# Arsenic marker diffusion in phosphorus-doped germanium

Dear colleague,

For your arsenic marker in germanium with a uniform phosphorus background, the donor–vacancy pair model gives

$$D_{\rm eff}=D_i\left(\frac{n}{n_i}\right)^2h,\qquad h=1+\frac{C}{\sqrt{(C+B)^2+4n_i^2}} .$$

Here $C$ is the arsenic concentration, $B$ the phosphorus concentration, $n$ the electron concentration and $n_i$ its intrinsic value at the anneal temperature. $D_i$ is the arsenic diffusivity at $n=n_i$ without a field. The numerator of $h$ holds arsenic alone, while the root holds both donors. A dilute marker therefore has $h\to1$, and arsenic as the sole donor at high doping has $h\to2$.

## Premises and derivation

Both donors are fully ionised, carriers obey Boltzmann statistics with $np=n_i^2$, and vacancies and pairs are in local equilibrium. Substitutional arsenic A⁺ is immobile. It moves through

$$\mathrm{A}^+ + \mathrm{V}^{2-}\rightleftharpoons(\mathrm{AV})^- .$$

The equilibrium concentration of V²⁻ scales as $(n/n_i)^2$. By mass action the pair concentration is $M=f_iC(n/n_i)^2$, where $f_i$ is the ratio of paired to unpaired arsenic at $n=n_i$. I take $M\ll C$ and leave pairs and charged vacancies out of the charge balance.

Let $\phi=q\psi/k_BT$ be the scaled electrostatic potential, with $q$ the elementary charge, so that $n=n_ie^{\phi}$. A pair carries charge $-q$ and has a constant diffusivity $D_m$. Its flux is

$$J=-D_m\left(\frac{\partial M}{\partial x}-M\frac{\partial\phi}{\partial x}\right)
=-D_i\left(\frac{n}{n_i}\right)^2\left(\frac{\partial C}{\partial x}+C\frac{\partial\ln n}{\partial x}\right),\qquad D_i=f_iD_m .$$

Differentiating $M$ gives two units of $\partial\ln n/\partial x$, and the drift of the negative pair removes one.

Local neutrality, $n-n_i^2/n=C+B$, gives

$$n=\frac{C+B+S}{2},\qquad S=n+p=\sqrt{(C+B)^2+4n_i^2} .$$

With $B$ held uniform, $\partial\ln n/\partial C=1/S$, and the stated $h$ follows.

## What dimensional analysis leaves

The local law contains $D_{\rm eff}$, $D_i$, $C$, $B$ and $n_i$. Their units are built from length and time, so three dimensionless groups remain:

$$\frac{D_{\rm eff}}{D_i}=g(c,b),\qquad c=\frac{C}{n_i},\quad b=\frac{B}{n_i} .$$

Two further ratios test the premises: the screening length over the marker width, and the paired fraction. I return to them below.

## The background, small and large

For $c\to0$ write $S_B=\sqrt{B^2+4n_i^2}$ and $n_B=(B+S_B)/2$. The tracer diffusivity is $D_B=D_i(n_B/n_i)^2$, with the limits

$$\frac{D_B}{D_i}=1+b+\frac{b^2}{2}+\dots\quad(b\ll1),\qquad
\frac{D_B}{D_i}=b^2+2+O(b^{-2})\quad(b\gg1).$$

The leading terms $1$ and $b^2$ meet at $B=n_i$. The local exponent gives a second measure of the crossover:

$$\frac{\partial\ln D_B}{\partial\ln B}=\frac{2B}{S_B} .$$

It rises from 0 to 2 and equals 1 at $B=2n_i/\sqrt3$. At fixed $D_i$ and $B$, the sensitivity to $n_i$ is the same exponent with a minus sign, because $D_B/D_i$ depends on $B/n_i$ alone.

## The marker, small and large

At fixed background, a small arsenic concentration raises $n^2$ by the relative amount $2C/S_B$ and $h$ by $C/S_B$. Hence

$$D_{\rm eff}=D_B\left(1+\frac{3C}{S_B}+\dots\right).$$

Two thirds of this first correction come from the factor $n^2$ and one third from $h$.

When the total doping is large, $b+c\gg1$ at a fixed ratio $c/b$, expansion of $n$ and $S$ gives

$$g=(c+b)(2c+b)+2+O\!\left((c+b)^{-2}\right).$$

For $c\gg b$ and $c\gg1$ this becomes $2c^2(1+3b/2c+\dots)$. With $B=0$ the two ends are

$$g=1+\frac{3c}{2}+c^2+\dots\quad(c\ll1),\qquad g=2c^2+2+\dots\quad(c\gg1).$$

The quadratic law with prefactor 2 thus belongs to arsenic that sets its own electron concentration. The marker law has prefactor 1 and the square of the background.

## Where the regimes meet

| Change of regime | Condition |
|---|---|
| Intrinsic to extrinsic tracer | $B=n_i$ |
| Intrinsic to self-doped arsenic, $B=0$ | $C=n_i/\sqrt2$ |
| Tracer to self-doped arsenic, $B\gg n_i$ | $C=B/\sqrt2$ |

Each condition equates the leading terms on its two sides. In the third case the full law gives $D_{\rm eff}/D_B\to2+3/\sqrt2$, or 4.12, at the meeting point. The tracer description is therefore lost well before that point. For a tolerated relative rise $\epsilon\ll1$, the useful bound is $C<\epsilon S_B/3$.

## Scaling of the profile with time

**Dilute marker.** Take a Gaussian marker of dose $Q$ per area and initial standard deviation $\sigma_0$, far from any surface. In the tracer limit it stays Gaussian, with

$$\sigma_1^2=\sigma_0^2+2D_Bt .$$

The added width $\sqrt{2D_Bt}$ scales as $t^{1/2}$ and, for $B\gg n_i$, as $B$.

The first correction follows from the second moment. With $F(C)=\int_0^C D_{\rm eff}\,dC'$ and $J=-\partial F/\partial x$, two integrations by parts give

$$\frac{d\sigma^2}{dt}=\frac{2}{Q}\int F\,dx,\qquad F=D_B\left(C+\frac{3C^2}{2S_B}\right)+\dots$$

For the Gaussian, $\int C^2dx=Q^2/(2\sqrt\pi\,\sigma)$. Along the leading solution $dt/\sigma=d\sigma/D_B$, so

$$\sigma^2=\sigma_1^2+\frac{3Q}{2\sqrt\pi\,S_B}(\sigma_1-\sigma_0)+\dots$$

**Self-doped layer.** If $C\gg B$ and $C\gg n_i$, the leading law is $D_{\rm eff}=2D_iC^2/n_i^2$. For a release from a thin sheet, try

$$C=\frac{2Q}{\pi w}\sqrt{1-\frac{x^2}{w^2}},\qquad |x|<w ,$$

which carries the dose $Q$. Its flux divided by $C$ is $8D_iQ^2x/(\pi^2n_i^2w^4)$. Uniform stretching of the profile requires this velocity to equal $x\dot w/w$. Integration from $w=0$ gives

$$w^4=\frac{32D_iQ^2t}{\pi^2n_i^2} .$$

The half-width $w$ now scales as $t^{1/4}$ and $Q^{1/2}$. The peak $2Q/(\pi w)$ falls with time. Extending this law to the point where the peak equals $B/\sqrt2$ defines the crossover time to tracer behaviour when $B\gg n_i$:

$$t_\times=\frac{2Q^2n_i^2}{\pi^2D_iB^4} .$$

## Three premises as limits

**Neutrality.** For a weak marker, linearising Poisson's equation about the uniform background gives

$$\delta\phi-\lambda^2\frac{\partial^2\delta\phi}{\partial x^2}=\frac{C}{S_B},\qquad
\lambda^2=\frac{\varepsilon k_BT}{q^2S_B},$$

where $\varepsilon$ is the permittivity. A Fourier component of wavenumber $k$ has its potential reduced by $1/(1+k^2\lambda^2)$. The neutral result is the limit $k\lambda\ll1$, its leading relative correction is $-k^2\lambda^2$, and the crossover lies at $k\lambda=1$. The tracer value $D_B$ does not change, since this potential is itself of first order in $C$.

**Few pairs.** At a given uniform $n$, let the paired part be any fraction of the total arsenic. The diffusivity of the total is then

$$D_{\rm tot}=\frac{D_i(n/n_i)^2}{1+f_i(n/n_i)^2} .$$

The quadratic law is its small-$f_i$ limit, with leading relative correction $-f_i(n/n_i)^2$. The crossover is at $n/n_i=f_i^{-1/2}$, beyond which $D_{\rm tot}$ tends to $D_m$.

**Uniform phosphorus.** If phosphorus moves by the same mechanism with intrinsic diffusivity $D_i'$, the marker's electron gradient starts a net phosphorus flux

$$J_P=-D_i'\left(\frac{n_B}{n_i}\right)^2\frac{B}{S_B}\frac{\partial C}{\partial x} .$$

The response is of first order in $C$. It leaves $D_B$ intact but would alter the $3C/S_B$ term and the width correction. Those two results require phosphorus to be held uniform.

## Numbers for your layer

The exercise sets $T=$ 900 K, $B=$ 2 × 10¹⁹ cm⁻³, a peak arsenic concentration of 5 × 10¹⁷ cm⁻³, $\sigma_0=$ 15 nm and an anneal of 30 s. I assume $n_i=$ 3 × 10¹⁸ cm⁻³, $D_i=$ 10⁻¹⁴ cm²/s and $f_i=$ 10⁻⁵. The widths and diffusivities below are therefore the model's.

In the tracer limit, four backgrounds give:

| $B$ (cm⁻³) | $n_B/n_i$ | Local exponent $2B/S_B$ | $D_B$ (cm²/s) | $\sigma_1$ (nm) |
|---|---|---|---|---|
| 10¹⁸ | 1.18 | 0.329 | 1.39 × 10⁻¹⁴ | 17.6 |
| 3 × 10¹⁸ | 1.62 | 0.894 | 2.62 × 10⁻¹⁴ | 19.5 |
| 10¹⁹ | 3.61 | 1.71 | 1.30 × 10⁻¹³ | 31.7 |
| 2 × 10¹⁹ | 6.81 | 1.92 | 4.64 × 10⁻¹³ | 54.9 |

For the last row, the leading term $b^2$ gives $D_B/D_i=$ 44.44, the two-term form $b^2+2$ gives 46.44, and the full expression gives 46.42.

At the initial marker peak, $h=$ 1.023. A tolerated local rise of 10 % in $D_{\rm eff}$ over $D_B$ permits $C$ up to 6.96 × 10¹⁷ cm⁻³ by the linear bound and 6.81 × 10¹⁷ cm⁻³ by the full law. Your peak lies below both.

Over what range of arsenic concentration does the phosphorus background set the diffusivity? The plot shows the full law for $D_{\rm eff}$ against $C$ without phosphorus and at $B=$ 10¹⁹ and 2 × 10¹⁹ cm⁻³, with $n_i=$ 3 × 10¹⁸ cm⁻³ and $D_i=$ 10⁻¹⁴ cm²/s held fixed. Each curve is nearly flat at low $C$, at a level that rises with $B$, and the three draw together at high $C$, where arsenic sets its own electron concentration.

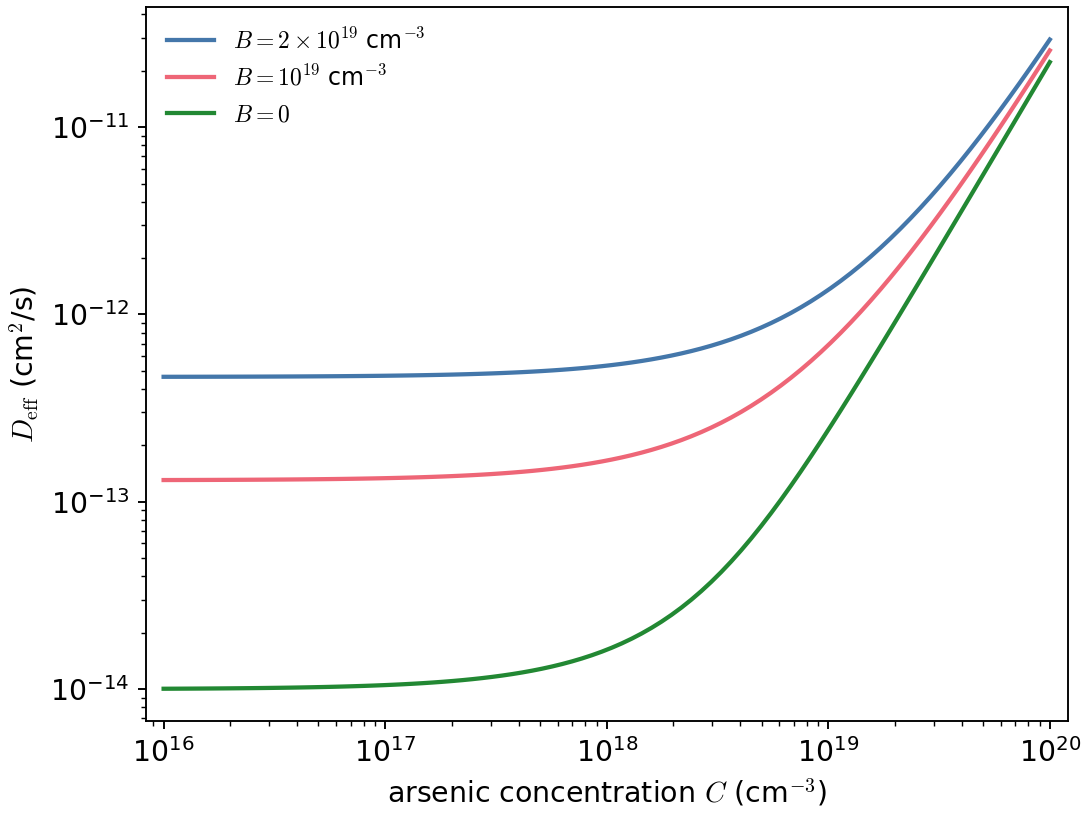

With phosphorus held uniform, the finite marker concentration changes the final standard deviation from 54.87 nm to 55.14 nm. If you extracted $D_B$ from $(\sigma^2-\sigma_0^2)/2t$ without the correction, the model result would be too high by 1.1 %.

For screening, I assume that the static dielectric constant 16.2, a compiled value at 300 K (Ioffe Institute), also holds at the anneal temperature. Then $\lambda=$ 1.82 nm. At $k=1/\sigma_0$ the relative reduction of the marker's potential is 1.5 %. The paired-to-unpaired ratio is 4.64 × 10⁻⁴, and the pair crossover lies at $n/n_i=$ 316.

Your layer is thus in the tracer regime of the model: the phosphorus background sets the quadratic factor, and the arsenic factor $h$ stays close to 1.